Dear colleague,

The hydroxyl content of a silica film in equilibrium with water vapour grows as the square root of the water pressure, whereas the flux of molecular water through the film grows in direct proportion to it. The six problems below derive both statements and apply them to your dry oxidation with a trace of water in the gas.

CONVENTIONS

The reaction is

H₂O + Si–O–Si ⇌ 2 SiOH.

I write m = [H₂O] for dissolved water molecules per volume of oxide and h = [OH] for hydroxyl groups per volume. One water molecule makes two hydroxyls, so the total dissolved water, counted in H₂O molecules, is

C = m + h/2.

The partial pressure of water in the gas is p, the temperature is T, and k is Boltzmann's constant. Logarithms are natural. Both dissolved species are taken as dilute and without mutual interaction, and so few bridging oxygens are consumed that their chemical potential stays constant.

PROBLEM 1. A sealed piece of oxide

A piece of oxide at fixed temperature and volume contains total water C and exchanges none with its surroundings. Derive the equilibrium condition from the free energy, and find m.

Solution. Let ξ be the number of water molecules per volume that have reacted. Then

m = C − ξ,  h = 2ξ.

Let g_w and g_h be the chemical potentials of molecular water and of a hydroxyl at a reference concentration c°, and let g_b be that of a bridging oxygen. For dilute species without interaction, the part of the free energy per volume that depends on ξ is

f = m [g_w + kT (ln(m/c°) − 1)] + h [g_h + kT (ln(h/c°) − 1)] − ξ g_b.

The last term records the bridging oxygens used up. Differentiation gives

df/dξ = 2g_h − g_w − g_b + kT ln[h²/(m c°)].

The second derivative is kT (1/m + 4/h), which is positive, so the zero of the first derivative is a minimum. There

h²/m = K,  K = c° exp[(g_w + g_b − 2g_h)/kT].

K has the unit of a concentration. The exponent 2 on h comes from the two separate hydroxyls, each with its own mixing term in the free energy.

To find m, insert h = √(Km) into the total:

m + √(Km)/2 = C.

This is a quadratic equation in √m. Its positive root gives

m = {[√(K + 16C) − √K]/4}².

In a sealed piece the reaction therefore lowers m below C. The next problem opens the oxide to the gas, and the bookkeeping changes.

PROBLEM 2. The square-root law

The same oxide now stands in contact with a gas that holds the water pressure at p. Molecular water obeys Henry's law, m = S_w p. Find h.

Solution. The gas fixes the chemical potential of water at

μ_w = g_w + kT ln(m/c°),  m = S_w p.

Making h hydroxyls per volume draws h/2 water molecules from this reservoir and uses h/2 bridging oxygens. The quantity to minimise is therefore

ω(h) = h [g_h + kT (ln(h/c°) − 1)] − (h/2)(μ_w + g_b).

Setting dω/dh = 0 gives

g_h + kT ln(h/c°) = (μ_w + g_b)/2.

Each hydroxyl carries half the chemical potential of a water molecule and half that of a bridge. Solving for h and inserting the definition of K, you obtain

[OH] = √(K S_w p).

Three consequences follow.

First, a plot of ln[OH] against ln p at constant temperature has slope 1/2. Four times the water pressure gives twice the hydroxyl content.

Second, the reaction leaves m untouched. Water that turns into hydroxyl is replaced from the gas until m again equals S_w p. Hydroxyl formation adds to the stored water without changing its molecular part.

Third, suppose that K varies as exp(−ΔH_r/kT) and S_w as exp(−ΔH_s/kT), with constant prefactors. At fixed p the hydroxyl content then varies as exp[−(ΔH_r + ΔH_s)/(2kT)]. An Arrhenius plot of [OH] yields half the sum of the two enthalpies.

PROBLEM 3. What "independent" demands

Divide the oxide into closed regions of volume v. Water molecules pass freely between the regions and the gas. Hydroxyls move freely inside their region but can't leave it. Find the mean number of hydroxyls in a region, and state when the square-root law survives.

Solution. Hydroxyls appear and vanish two at a time, so a region that starts without any holds an even number n. A single hydroxyl contributes the statistical factor v c° exp(−g_h/kT). For n identical ones this factor is raised to the power n and divided by n!. The water and the bridges they consume contribute exp[n(μ_w + g_b)/(2kT)]. Together the weight of n hydroxyls is

W(n) = zⁿ/n!,  z = v √(Km).

The number z is what the square-root law predicts for the region. Summing over even n gives

Σ W(n) = cosh z,

and the mean number is z times the derivative of ln cosh z:

⟨n⟩ = z tanh z.

Now take the two limits.

For large z, tanh z tends to 1 and ⟨n⟩/v tends to √(Km). This is the square-root law.

For small z, tanh z tends to z and ⟨n⟩/v tends to vKm. The hydroxyl content is then proportional to p. A region holds either nothing or, rarely, one pair, and the two partners count as a single object.

Between the limits, the slope of ln⟨n⟩ against ln p is

1/2 + z/sinh(2z),

which passes from 1 to 1/2 as z grows. Independence is thus a statement about how far hydroxyls can separate: the region open to them must be large enough that tanh z is close to 1. The relative shortfall from the square-root law is 1 − tanh z. It amounts to 1 percent at z = 2.65.

The dilute law from Problem 2 is the limit of large z, and I use that limit from here on.

PROBLEM 4. Total water and its crossover

Suppose your measurement counts all dissolved water, molecular and reacted. How does C depend on p, and where does the dependence change from p^(1/2) to p?

Solution. Adding the two parts gives

C = S_w p + (1/2) √(K S_w p).

The first term is linear in p, and the second follows the square root. They are equal when m = h/2. Put h = 2m into h² = Km:

4m² = Km,  so  [H₂O] = K/4.

The corresponding pressure is

p* = K/(4 S_w).

The factor 4 depends on the counting convention. Equal numbers of molecules and hydroxyl groups, m = h, would occur at m = K, which is four times the crossover value of m. For the total water the relevant equality is m = h/2, since two hydroxyls store one molecule.

With x = p/p* the total takes the form

C = (K/4)(x + √x).

At the crossover C = K/2, half of it molecular. The local slope of ln C against ln p is

s = 1/2 + (1/2) √x/(1 + √x).

It equals 3/4 at x = 1. The fraction √x/(1 + √x) is the molecular share of the total water, so the slope measures that share directly.

The change of slope is gradual. One tenth of the way from 1/2 to 1 is reached when √x = 1/9, and nine tenths when √x = 9. These points lie at x = 1/81 and x = 81, a ratio of 6561 in pressure. A straight line fitted to part of this interval returns an exponent between 1/2 and 1 even though both underlying laws hold strictly in the model.

The plot below shows the total water and its two parts, in units of K/4, against x = p/p*; in these units the curves are the same for every K and S_w. The two parts cross at x = 1, and the total passes gradually from the hydroxyl line at low pressure to the molecular line at high pressure.

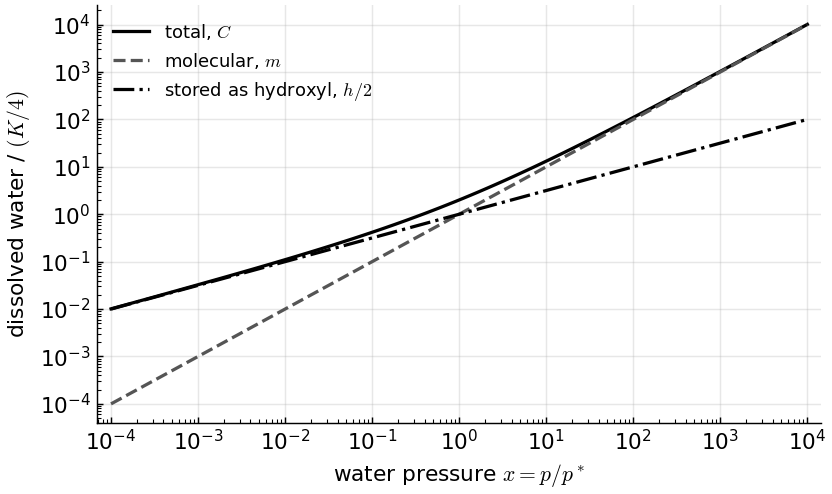

A better plot follows from dividing C by √p:

C/√p = (1/2) √(K S_w) + S_w √p.

Plotted against √p, this is a straight line with slope b = S_w and intercept a = (1/2)√(K S_w). The two readings give

K = 4a²/b,  p* = (a/b)².

Hydroxyl data alone can't do this. They determine the product K S_w through h²/p, while the crossover pressure needs the ratio K/S_w.

PROBLEM 5. Transport through the film

Molecular water diffuses with constant diffusivity D. Hydroxyls don't move over the film thickness by themselves, but they exchange with molecular water fast enough to keep h = √(Km) at every depth. Find the effective diffusivity of total water. Then find the steady flux and the stored water for a film of fixed thickness L whose inner face consumes all arriving water, with the reaction products leaving without further reaction.

Solution. Let y be the depth below the outer surface. Molecular water alone carries the flux, and both forms store water:

∂(m + h/2)/∂t = D ∂²m/∂y².

The stored water responds to m as

dC/dm = 1 + (1/4) √(K/m).

Writing the flux −D ∂m/∂y as −D_eff ∂C/∂y gives

D_eff = D / [1 + (1/4) √(K/m)].

At the crossover m = K/4 the bracket is 3/2, and D_eff = 2D/3. For m far below K/4 the result tends to

D_eff → 8DC/K.

The effective diffusivity is then proportional to the total water content. The molecules spend most of their time stored as hydroxyl, and the stored share rises as the film gets drier.

In the steady state the left side of the balance vanishes. With m = m_s = S_w p at the outer surface and m = 0 at the inner face, the profile is

m = m_s (1 − y/L),

and the flux is

J = D S_w p/L.

K has dropped out. Hydroxyl storage delays the approach to the steady state and leaves the steady flux as it would be without the reaction.

The hydroxyl profile is

h = √(K m_s) √(1 − y/L).

The average of √(1 − y/L) over the film is 2/3, so the mean hydroxyl content is two thirds of the value at the outer surface. The water stored per area is

A = L [m_s/2 + (1/3) √(K m_s)].

Dividing the inventory by the flux gives the turnover time of the water in the film:

τ = A/J = (L²/D) [1/2 + (1/3) √(K/m_s)].

Its second term varies as p^(−1/2). Drier gas means a smaller inventory but a still smaller flux, and hence a longer turnover time.

PROBLEM 6. Your dry oxidation

The furnace runs at 1000 °C and a total pressure of 10⁵ Pa, with 10 ppm of water by mole fraction in the oxygen. Find the hydroxyl content of the oxide, the position relative to the crossover, and the effect of drying the gas to 0.1 ppm.

Solution. I use a model oxide with these assumed parameters at the furnace temperature:

Henry constant S_w = 10¹³ cm⁻³ Pa⁻¹
equilibrium constant K = 3 × 10²¹ cm⁻³
diffusivity of molecular water D = 2 × 10⁻⁸ cm² s⁻¹
film thickness L = 100 nm

All results below belong to this model. The gas is treated as an ideal mixture.

(a) Equilibrium content. The water pressure is the mole fraction times the total pressure:

p = 1 Pa.

Henry's law gives the molecular water,

[H₂O] = S_w p = 1.00 × 10¹³ cm⁻³,

and the square-root law gives the hydroxyls,

[OH] = √(K S_w p) = 1.73 × 10¹⁷ cm⁻³.

This is the content throughout a film without a sink, and the content at the outer surface of a film with one.

(b) Position relative to the crossover. The water stored as hydroxyl exceeds the molecular water by the factor

([OH]/2)/[H₂O] = 8660.

The crossover lies at [H₂O] = K/4 = 7.50 × 10²⁰ cm⁻³. If Henry's law and the dilute law are extended that far, the pressure there is

p* = K/(4 S_w) = 7.50 × 10⁷ Pa.

Your water pressure is below it, and the local slope for total water is s = 0.500058. In this model a measurement of total water and a measurement of hydroxyl follow the same square root at your humidity.

(c) Check of independence. From Problem 3, a shortfall of 1 percent corresponds to z = 2.65 hydroxyls per region. At the content found in (a), a cubic region with that number has an edge of

24.8 nm.

Hydroxyls must be able to separate within regions at least this large if the square-root law is to hold to 1 percent in a film without a sink. The edge is smaller than the assumed film thickness, so such a region fits inside the film.

(d) Film with a consuming inner face. For the assumed thickness, the steady flux of water is

J = 2.00 × 10¹⁰ cm⁻² s⁻¹.

The mean hydroxyl content is two thirds of the surface value, or 1.15 × 10¹⁷ cm⁻³. The stored water amounts to

A = 5.77 × 10¹¹ molecules per cm²,

and the turnover time is

τ = 28.9 s.

Without hydroxyl formation the turnover time would be L²/(2D) = 0.00250 s. The difference is the water stored as hydroxyl divided by the flux.

You can also express the inventory as a layer of furnace gas. The gas holds p/(kT) = 5.69 × 10¹³ water molecules per cm³, so the film stores as much water as a gas layer of thickness 0.101 mm.

(e) Drying the gas. Going from 10 ppm to 0.1 ppm divides the water pressure by 100. The results respond differently:

Molecular water and steady flux fall by the factor 100.
Hydroxyl content falls by the factor 10, to 1.73 × 10¹⁶ cm⁻³ at the outer surface.
Turnover time rises to 289 s.

To reach a chosen hydroxyl content, invert the square-root law:

p = [OH]²/(K S_w).

A target of 10¹⁶ cm⁻³ at the outer surface requires a water fraction of 0.0333 ppm in this model. Halving the target divides the permitted water fraction by four.

Hydroxyl content responds to the square root of the humidity, so each further factor of 10 in hydroxyl costs a factor of 100 in dryness. The supply of water to the silicon responds linearly, so the same drying step removes a factor of 100 from it. A hydroxyl reading therefore tells you the humidity through its square, and a relative error in that reading doubles, to first order, in the humidity you infer.

Yours,
Anna